# Stress domains: stripe period of oxygen on Cu$(1\,1\,0)$ versus coverage

Two surface phases with different surface stress can lower the total energy of surface and substrate by forming stripes. The five problems below derive the stripe period and apply it to oxygen-covered stripes on copper.

**Premises and conventions**

- The solid fills $z\ge 0$. It is linear and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$.
- Straight stripes run along $y$ and repeat along $x$ with period $L$. Phase A covers the area fraction $\theta$, phase B the rest, with $0<\theta<1$.
- $\tau(x)$ is the surface stress component $\tau_{xx}$, positive in tension and independent of strain. Its jump is $F=\tau_A-\tau_B\neq 0$.
- The displacement does not depend on $y$ and has no $y$ component (plane strain). The mean strain is zero.
- $\beta$ is the energy of a boundary per unit length, without the elastic relaxation calculated below. If the two boundaries of a stripe differ, $\beta$ is their mean.
- Boundary fluctuations are left out.

## Problem 1: Response to a periodic tangential force

A force per area $p\cos kx$, with $k>0$, acts along $x$ on the surface. Find the surface displacement $u_x$ and the energy gained per area.

**Solution.** Take the Airy stress function

$$\phi=\frac{p}{k}\,z\,e^{-kz}\sin kx ,\qquad \sigma_{xx}=\partial_z^2\phi,\quad \sigma_{zz}=\partial_x^2\phi,\quad \sigma_{xz}=-\partial_x\partial_z\phi .$$

It satisfies $\nabla^4\phi=0$ and decays into the solid. At $z=0$ it gives $\sigma_{zz}=0$ and $\sigma_{xz}=-p\cos kx$. The outward normal is $-z$, so the applied force per area is $-\sigma_{xz}=p\cos kx$, as required.

At the surface $\sigma_{xx}=-2p\sin kx$. In plane strain with $\sigma_{zz}=0$,

$$\partial_x u_x=\frac{1-\nu^2}{E}\,\sigma_{xx}\quad\Rightarrow\quad u_x=\frac{2(1-\nu^2)}{Ek}\,p\cos kx .$$

The stored elastic energy is half the product of force and displacement, and the potential energy of the load is minus the full product. Their sum, averaged over $x$, is

$$e_k=-\tfrac12\langle p\cos kx\;u_x\rangle=-\frac{(1-\nu^2)\,p^2}{2Ek}.$$

## Problem 2: Elastic energy of the stripes

Find the elastic energy per area of the periodic stripe pattern.

**Solution.** To first order in strain, the surface contributes $\int\tau\,\partial_x u_x\,dx=-\int(\partial_x\tau)\,u_x\,dx$ per unit length along $y$. The surface therefore pushes on the solid with the force per area $f=\partial_x\tau$, which is a line force $\pm F$ at each boundary.

With $x=0$ in the middle of an A stripe and $k_n=2\pi n/L$,

$$\tau(x)=\text{const}+\sum_{n\ge1}\tau_n\cos k_nx,\qquad \tau_n=\frac{2F}{\pi n}\sin(\pi n\theta).$$

The force harmonics have amplitude $k_n\tau_n$. Different harmonics are orthogonal, so their energies from Problem 1 add:

$$e_{el}=-\sum_{n\ge1}\frac{(1-\nu^2)k_n\tau_n^2}{2E}=-\frac{4C}{L}\sum_{n\ge1}\frac{\sin^2(\pi n\theta)}{n},\qquad C=\frac{(1-\nu^2)F^2}{\pi E}.$$

This sum diverges for ideally sharp boundaries. Give each line force a Lorentzian profile of half-width $a/2$. This multiplies $\tau_n$ by $e^{-k_na/2}$ and defines the cutoff $a$. Each term of the sum then carries the factor $q^n$ with $q=e^{-2\pi a/L}$.

Write $\sin^2(\pi n\theta)=\tfrac12[1-\cos(2\pi n\theta)]$ and use

$$\sum_{n\ge1}\frac{q^n}{n}=-\ln(1-q),\qquad \sum_{n\ge1}\frac{q^n\cos n\varphi}{n}=-\tfrac12\ln(1-2q\cos\varphi+q^2).$$

The result is

$$e_{el}=-\frac{C}{L}\ln\!\left[1+\frac{\sin^2(\pi\theta)}{\sinh^2(\pi a/L)}\right].$$

For $\pi a\ll L\sin(\pi\theta)$ the logarithm reduces to

$$e_{el}\simeq-\frac{2C}{L}\ln\frac{L\sin(\pi\theta)}{\pi a}.$$

## Problem 3: The preferred period

Add the boundary energy and minimise at fixed $\theta$.

**Solution.** Each period contains two boundaries, so

$$e(L)=\frac{2}{L}\left[\beta-C\ln\frac{L\sin(\pi\theta)}{\pi a}\right].$$

Its derivative can be written as

$$\frac{de}{dL}=\frac{2C}{L^2}\ln\frac{L}{L_0},\qquad \boxed{L_0=\frac{\pi a\,e^{1+\beta/C}}{\sin(\pi\theta)}} .$$

The energy falls for $L<L_0$ and rises for $L>L_0$, so $L_0$ is the minimum, with $e(L_0)=-2C/L_0$.

Complete separation of the phases corresponds to $L\to\infty$ and $e\to0$. At fixed $\theta$ the stripes therefore have the lower energy, even when $\beta$ is positive.

At the minimum $L_0\sin(\pi\theta)/(\pi a)=e^{1+\beta/C}$. The approximation of Problem 2 thus requires $e^{1+\beta/C}\gg1$.

The energy contains $a$ and $\beta$ in the combination $\beta+C\ln a$. Replacing $a$ by $\lambda a$ and $\beta$ by $\beta-C\ln\lambda$ leaves $L_0$ unchanged.

## Problem 4: When is a uniform surface unstable?

Now let $\theta$ adjust by exchange with a reservoir. Let $\Delta\gamma$ be the surface grand potential per area of uniform A minus that of uniform B. Find the condition for stripes.

**Solution.** Define the width $w=a\,e^{1+\beta/C}$. Relative to uniform B, the energy at the best period is

$$g(\theta)=\Delta\gamma\,\theta-\frac{2C}{\pi w}\sin(\pi\theta).$$

This function is convex for $0<\theta<1$. Its slope is $\Delta\gamma-2C/w$ at $\theta=0$ and $\Delta\gamma+2C/w$ at $\theta=1$. A minimum inside the interval exists if

$$|\Delta\gamma|<\frac{2C}{w},\qquad\text{and then}\qquad \cos(\pi\theta)=\frac{w\,\Delta\gamma}{2C}.$$

Under this condition both uniform surfaces are unstable against stripes. Phases of equal grand potential, $\Delta\gamma=0$, satisfy it and give $\theta=1/2$. For larger $|\Delta\gamma|$ the phase of lower grand potential covers the whole surface.

## Problem 5: Oxygen stripes on Cu$(1\,1\,0)$

Let A be an oxygen-covered phase and B bare Cu$(1\,1\,0)$. Find the period as a function of the oxygen coverage $\Theta$, counted in atoms per copper atom of the unreconstructed surface layer.

**Solution.**

*Elastic constants.* The compiled room-temperature values for copper (D. N. Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model replaces the crystal by an isotropic solid with the Voigt averages

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

These give $E=$ 145 GPa and $\nu=$ 0.323.

*Surface parameters.* The following values are assumed: a stress jump of magnitude $|F|=$ 1 N/m, a boundary energy $\beta=$ 12 meV/nm, a cutoff $a=$ 0.3 nm, and a coverage $\Theta_s=$ 0.5 inside the oxygen stripes. The sign of $F$ does not matter, because $C$ contains $F^2$. The area fraction is $\theta=\Theta/\Theta_s$.

*Energy and length scales.* The model has $C=$ 12.3 meV/nm, $\beta/C=$ 0.979 and $w=$ 2.17 nm. The period is $L_0=\pi w/\sin(\pi\Theta/\Theta_s)$:

| $\Theta$ | $\theta$ | $L_0$ (nm) | oxygen stripe $\theta L_0$ (nm) | bare stripe $(1-\theta)L_0$ (nm) |
|---|---|---|---|---|
| 0.10 | 0.2 | 11.6 | 2.32 | 9.28 |
| 0.20 | 0.4 | 7.17 | 2.87 | 4.30 |
| 0.25 | 0.5 | 6.82 | 3.41 | 3.41 |
| 0.30 | 0.6 | 7.17 | 4.30 | 2.87 |
| 0.40 | 0.8 | 11.6 | 9.28 | 2.32 |

*Reading the table.* The period is smallest at $\theta=1/2$ and symmetric about it. The oxygen stripe width $\theta L_0=w\,\pi\theta/\sin(\pi\theta)$ tends to $w$ as $\theta\to0$, while the number of stripes per length, $1/L_0$, tends to $\theta/w$. At low coverage, added oxygen therefore goes mainly into new stripes. Near full coverage the bare stripes take over this role, with width tending to $w$.

The oxygen and bare stripe widths cross at $\Theta=$ 0.25, where the period has its minimum. The figure shows both widths and the period $L_0$ against coverage, for copper with $|F|=$ 1 N/m, $\beta=$ 12 meV/nm, $a=$ 0.3 nm and $\Theta_s=$ 0.5 held fixed. Towards either end the narrower stripe approaches the horizontal line at $w$, while the wider one grows along with the period.

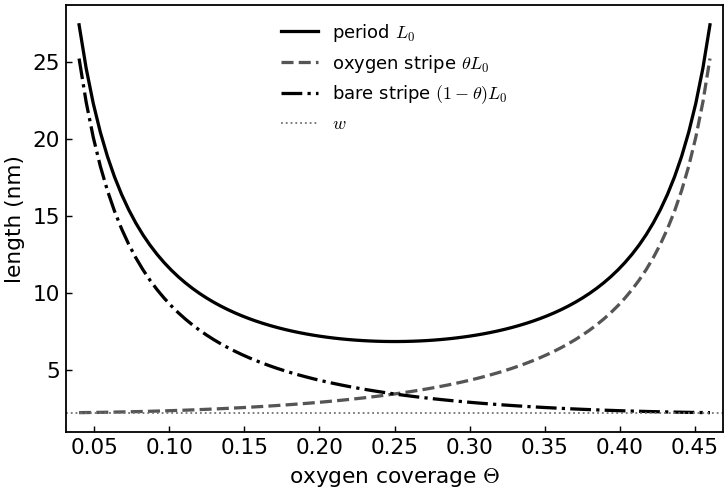

*Check of the logarithm.* Minimising with the full expression for $e_{el}$ from Problem 2 gives a period of 6.69 nm at $\Theta=$ 0.25 and 11.3 nm at $\Theta=$ 0.10. The table values differ from these by 2.0 percent and 2.7 percent.

*Sensitivity.* At fixed $\beta$, $a$ and $\theta$,

$$\frac{d\ln L_0}{d\ln |F|}=-\frac{2\beta}{C},$$

which is −1.96 in this model. A larger stress jump gives a shorter period.